\textbf{Question.} I have seen the high-temperature Kondo resistivity quoted as $R/R_u=\pi^2S(S+1)/[4\ln^2(T/T_K)]$, with the remark that it follows from ``summing the parquet diagrams with Abrikosov's pseudofermions''. How are the unphysical pseudofermion states removed, why do the parquet diagrams carry the leading logarithms, and why is their sum a geometric series? I would like to see every factor, and some numbers for Ce in LaB$_6$ above 10 K.

\textbf{Answer.}

\section*{Premises}

A spin $S$ is coupled to a band in a crystal of $N$ cells, in zero magnetic field:
\begin{equation}
H=\sum_{k\mu}\varepsilon_k c^\dagger_{k\mu}c_{k\mu}
+\frac{J}{N}\sum_{kk'\mu\nu}\mathbf S\cdot\mathbf s_{\mu\nu}\,c^\dagger_{k\mu}c_{k'\nu},
\qquad \mathbf s=\frac{\boldsymbol\sigma}{2}.
\end{equation}
Spins are dimensionless and energies are measured from the Fermi level. The density of states per cell and per spin direction is a constant $\rho$ for $|\varepsilon|<D$ and zero outside. The coupling is antiferromagnetic, and we define
\begin{equation}
g=\rho J>0,\qquad \beta=\frac{1}{k_BT},\qquad L=\ln\frac{D}{k_BT}.
\end{equation}
The vertex $\Gamma$ is a matrix in the electron and impurity spins, normalised so that the amplitude for $k'\to k$ is $\Gamma/(N\rho)$. To first order $\Gamma=gX$, where $X=\mathbf S\cdot\mathbf s$.

We work in the leading-logarithm limit: $g\to0$ and $L\to\infty$ at fixed $gL<1$. In $\Gamma$ this keeps the terms $g^{n+1}L^n$ and drops those with fewer logarithms at the same order in $g$. External electron energies are of order $k_BT$.

\section*{1. Pseudofermions and projection}

To use Wick's theorem, represent the spin by $2S+1$ fermions:
\begin{equation}
\mathbf S=\sum_{mm'}f^\dagger_m\mathbf S_{mm'}f_{m'},\qquad Q=\sum_m f^\dagger_mf_m .
\end{equation}
The physical states have $Q=1$. Since $Q$ commutes with $H$, adding $\lambda Q$ to $H$ multiplies the thermal weight of each sector by $e^{-\beta\lambda Q}$. Let $O$ conserve $Q$ and vanish for $Q=0$, as any product containing $\mathbf S$ does. For large $\lambda$ both $\langle O\rangle_\lambda$ and $\langle Q\rangle_\lambda$ start with their $Q=1$ terms, proportional to $e^{-\beta\lambda}$, so
\begin{equation}\label{eq:proj}
\langle O\rangle_{Q=1}=\lim_{\lambda\to\infty}\frac{\langle O\rangle_\lambda}{\langle Q\rangle_\lambda}.
\end{equation}
With $n_F(\varepsilon)=1/(e^{\beta\varepsilon}+1)$, the free pseudofermion propagator in imaginary time is
\begin{equation}
G_f(\tau)=-e^{-\lambda\tau}\left\{[1-n_F(\lambda)]\,\theta(\tau)-n_F(\lambda)\,\theta(-\tau)\right\}.
\end{equation}
A closed pseudofermion loop must step backward in time at least once, and so carries a factor $e^{-\beta\lambda}$. The denominator of \eqref{eq:proj} compensates one such factor, and diagrams with further loops vanish in the limit.

Opening the surviving loop gives the vertex. Its diagrams have a single pseudofermion line that passes through all interaction points in order of time. Each interval between successive points gives a denominator $1/(E_{\rm initial}-E_{\rm intermediate})$, from which $\lambda$ cancels.

\section*{2. The two bubbles}

At second order, an electron of energy $\omega$ can scatter in two ways.

In the direct process it first enters an empty state $\varepsilon$ and then leaves it. The weight is $[1-n_F(\varepsilon)]/(\omega-\varepsilon)$ and the spin factor is $X^2$.

In the crossed process the outgoing electron is created first, leaving a hole at $\varepsilon$ which the incoming electron then fills. The denominator is $\varepsilon-\omega$, and exchanging the fermion operators gives a minus sign, so the weight is $n_F(\varepsilon)/(\omega-\varepsilon)$. The electron spin matrices now appear in reverse order, giving $Y=\sum_{ab}S^aS^b\,s^bs^a$.

With repeated indices summed, $s^as^b=\frac14\delta_{ab}+\frac i2\epsilon_{abc}s^c$ and $\epsilon_{abc}S^aS^b=iS^c$. Therefore
\begin{equation}\label{eq:spin}
X^2=\frac{S(S+1)}{4}-\frac X2,\qquad Y=\frac{S(S+1)}{4}+\frac X2 .
\end{equation}
The pole at $\varepsilon=\omega$ contributes no logarithm. The principal part is
\begin{equation}\label{eq:second}
\Gamma^{(2)}=g^2\,\mathrm P\!\!\int_{-D}^{D}\!d\varepsilon\,
\frac{[1-n_F(\varepsilon)]X^2+n_F(\varepsilon)Y}{\omega-\varepsilon}.
\end{equation}
By \eqref{eq:spin} the numerator equals $\frac14S(S+1)-\frac12X\tanh(\beta\varepsilon/2)$. At $\omega=0$ the scalar part integrates to zero, and for $\beta D\gg1$
\begin{equation}
\Gamma^{(2)}=g^2X\int_0^D\frac{d\varepsilon}{\varepsilon}\tanh\frac{\beta\varepsilon}{2}
=g^2X\left[L+\ln\frac{2e^{\gamma_E}}{\pi}\right],
\end{equation}
where $\gamma_E$ is Euler's constant. Temperature thus cuts the logarithm off at $|\varepsilon|\sim k_BT$. In the variable $\ell=\ln(D/|\varepsilon|)$, which runs from $0$ to $L$, equation \eqref{eq:second} assigns $-d\ell$ to a particle line and $+d\ell$ to a hole line.

\section*{3. Why parquet diagrams lead}

Absorb the constant shift of the pseudofermion level into $\lambda$. An electron line that returns to its own interaction point gives zero, because $\operatorname{tr}\mathbf s=0$. A vertex diagram of order $g^{n+1}$ then has $n$ internal electron lines and $n$ intervals. For $|\varepsilon_i|\gg k_BT$, each denominator is minus the sum of the $|\varepsilon_i|$ of the lines spanning that interval.

Divide the integration domain according to the ordering of the $|\varepsilon_i|$, and call a line harder if its $|\varepsilon_i|$ is larger. When the energies are widely separated, each denominator reduces to its hardest line. A factor $L^n$ needs all $n$ integrals to take the form $\int d|\varepsilon_i|/|\varepsilon_i|$. Hence \emph{each line must be the hardest in one interval and no more}. Otherwise some energy is tied to a neighbouring one or to an end of its range, and a logarithm is lost.

For example, two lines that span the same two intervals give, with a lower cutoff $E\sim k_BT$,
\begin{equation}
\int_0^D\!\!\int_0^D\frac{dx\,dy}{(x+y+E)^2}=\ln\frac{(D+E)^2}{E(2D+E)}=L+O(1).
\end{equation}
This diagram is of order $g^3L$ and is dropped. The same integral gives the energy derivative of the second-order pseudofermion self-energy, a relative correction of order $g^2L$ that is dropped too.

The hardest line of a leading diagram dominates every interval it spans, so it spans just one. It therefore joins neighbouring interaction points and forms one of the two bubbles of step 2. Shrink that bubble to a point and repeat the argument with the next hardest line. The leading diagrams are thus those built by repeatedly replacing a point with a direct or a crossed bubble. These are the parquet diagrams whose irreducible part is the bare vertex.

\section*{4. Summing them}

Now consider the softest line. It can be the hardest in an interval only if it is alone there. Cutting it and the pseudofermion line in that interval splits the diagram into an earlier and a later part. Each part has an even number of electron ends, so each carries one of the two external electron legs. If the incoming leg belongs to the earlier part, the cut line is a particle; otherwise it is a hole.

Let the softest line have logarithmic energy $\ell$. All other lines are harder, and are otherwise unrestricted. Each part therefore sums independently to the full vertex with its lower cutoff at that energy, $\Gamma(\ell)$. Each ordering has a unique softest line, so nothing is counted twice. With the signs from step 2,
\begin{equation}\label{eq:parquet}
\Gamma(L)=gX-\int_0^L\!d\ell\;\Gamma(\ell)\,\Gamma(\ell)+\int_0^L\!d\ell\;\Gamma(\ell)\circ\Gamma(\ell).
\end{equation}
Here $\circ$ multiplies the electron spin matrices in reverse order, so that $X\circ X=Y$.

The two spins combine into the multiplets $S\pm\frac12$, so rotational invariance allows two terms, $\Gamma=v+uX$. Then
\begin{equation}
\Gamma\circ\Gamma-\Gamma\,\Gamma=u^2(Y-X^2)=u^2X .
\end{equation}
The scalar parts cancel between the two channels. Equation \eqref{eq:parquet} gives $v=0$ and
\begin{equation}
u(L)=g+\int_0^L u(\ell)^2\,d\ell .
\end{equation}
Differentiating gives $du/dL=u^2$ with $u(0)=g$, whose solution is $1/u=1/g-L$. This is the geometric series $u=\sum_{n\ge0}g^{n+1}L^n$. Writing $g(T)=u(L)$,
\begin{equation}\label{eq:run}
\boxed{\;g(T)=\frac{g}{1-g\ln(D/k_BT)}=\frac{1}{\ln(T/T_K)},\qquad k_BT_K=De^{-1/g}.\;}
\end{equation}
The premises require $k_BT\ll D$ and $g(T)\ll1$, that is, $\ln(T/T_K)\gg1$. The pole at $T_K$ lies outside this range.

Replacing $T_K$ by $bT_K$, with $b$ of order one, changes $g(T)$ by $g(T)^2\ln b+\dots$, which has one logarithm fewer than the terms kept. The sum therefore leaves a constant factor in $T_K$ undetermined.

\section*{5. Resistivity}

Take $c\ll1$ independent impurities per cell, a spherical Fermi surface and Boltzmann transport. The impurity levels are degenerate and equally occupied, so one-electron scattering is elastic and the Pauli factors cancel in the collision term. The vertex is isotropic, so the transport rate equals the total scattering rate.

Final states with an extra electron--hole pair need at least one more vertex in the amplitude. Their phase space is confined to energies of order $k_BT$ and supplies no factor $L$, so they drop out in our limit. The thermal average over $|\omega|\sim k_BT$ shifts $L$ by a constant, which drops out as well.

The golden rule with the amplitude $\Gamma/(N\rho)$, $cN$ impurities and $N\rho$ final states per unit energy gives
\begin{equation}
\frac1\tau=\frac{2\pi c}{\hbar\rho}\,\langle\Gamma^\dagger\Gamma\rangle
=\frac{2\pi c}{\hbar\rho}\,g(T)^2\,\frac{S(S+1)}{4}.
\end{equation}
The brackets average over initial spin states, and we used \eqref{eq:spin} with $\operatorname{tr}X=0$.

To define the unitary limit, take instead a scalar contact potential of dimensionless strength $w$. The local propagator at the Fermi level is $-i\pi\rho$, so the Born series sums to $\Gamma=w/(1+i\pi w)$. The upper bound of $|\Gamma|^2$ is $1/\pi^2$, reached as $w\to\infty$, which gives $1/\tau_u=2c/(\pi\hbar\rho)$.

The impurity resistivity is $R=m^*/(n_ee^2\tau)$, with electron density $n_e$ and band mass $m^*$. Hence $R/R_u=\tau_u/\tau$, and \eqref{eq:run} gives
\begin{equation}\label{eq:res}
\boxed{\;\frac{R}{R_u}=\frac{\pi^2S(S+1)}{4}\,g(T)^2=\frac{\pi^2S(S+1)}{4\ln^2(T/T_K)}.\;}
\end{equation}
Expanded in the bare coupling, $R\propto g^2(1+2gL+\dots)$.

For a cubic cell of side $a$ holding $z=n_ea^3$ electrons, $\rho=a^3m^*k_F/(2\pi^2\hbar^2)$. The mass cancels from $R_u$:
\begin{equation}\label{eq:ru}
R_u=\frac{4\pi\hbar\,c}{z\,e^2k_F},\qquad k_F=\frac{(3\pi^2z)^{1/3}}{a}.
\end{equation}

\section*{6. A model of Ce in LaB$_6$}

Take the compiled room-temperature lattice constant of LaB$_6$, $a$ = 4.15692 \AA\ (Tsubota 2017), at all temperatures, and put a Ce ion in 0.5\% of the cells. The remaining parameters are assumed: each ion is a spin $S$ = 0.5 with no other levels, the band holds $z$ = 1 electron per cell, $D$ = 1 eV and $g$ = 0.1. The results below are those of this model and not measured properties of the alloy.

Equations \eqref{eq:run} and \eqref{eq:ru} give $T_K$ = 0.527 K, $k_F$ = 0.744 \AA$^{-1}$ and $R_u$ = 34.7 $\Omega\,$nm. Equation \eqref{eq:res} then gives:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $g(T)$ & $R/R_u$ & $R$ ($\Omega\,$nm) \\ \hline
10 & 0.340 & 0.214 & 7.41 \\
20 & 0.275 & 0.140 & 4.85 \\
50 & 0.220 & 0.0893 & 3.10 \\
100 & 0.191 & 0.0672 & 2.33
\end{tabular}
\end{center}

The undetermined factor in $T_K$ matters most at the cold end: doubling $T_K$ multiplies $R$ by 1.71 at 10 K and by 1.33 at 100 K.

At 10 K the expansion parameter is $gL$ = 0.706. The first logarithmic correction alone would multiply the Born resistivity by $1+2gL$ = 2.41, whereas the parquet sum multiplies it by $(1-gL)^{-2}$ = 11.5.

How much of the rise on cooling does the first logarithm capture? The figure compares $R/R_u$ from the parquet sum with the constant Born value and with the Born value times $1+2gL$, for $S$ = 0.5, $g$ = 0.1 and $D$ = 1 eV. From 100 K down to 10 K the first logarithm raises the resistivity by a factor of only 1.24, while the parquet sum, already larger at the warm end, grows by a factor of 3.18.

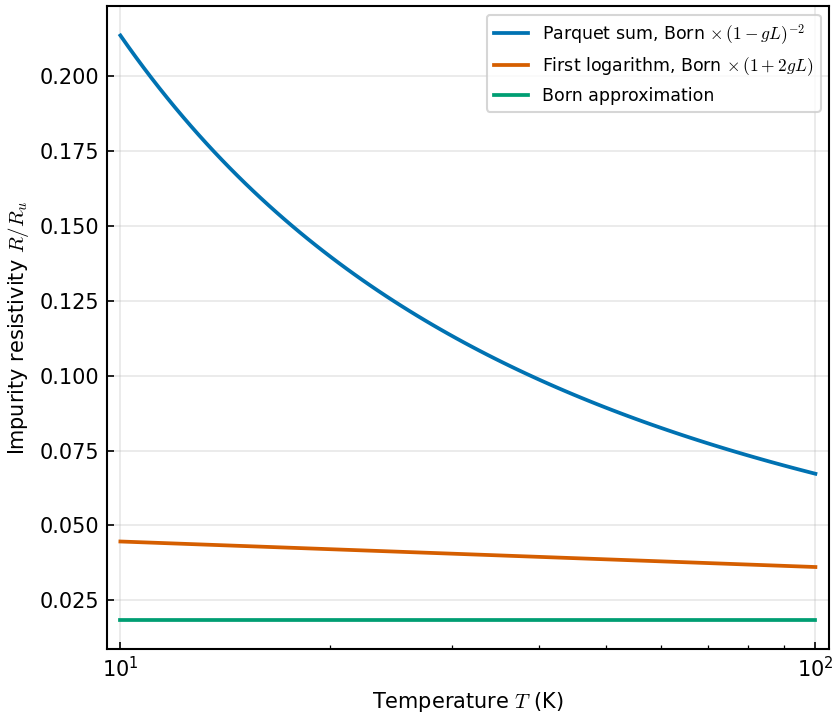

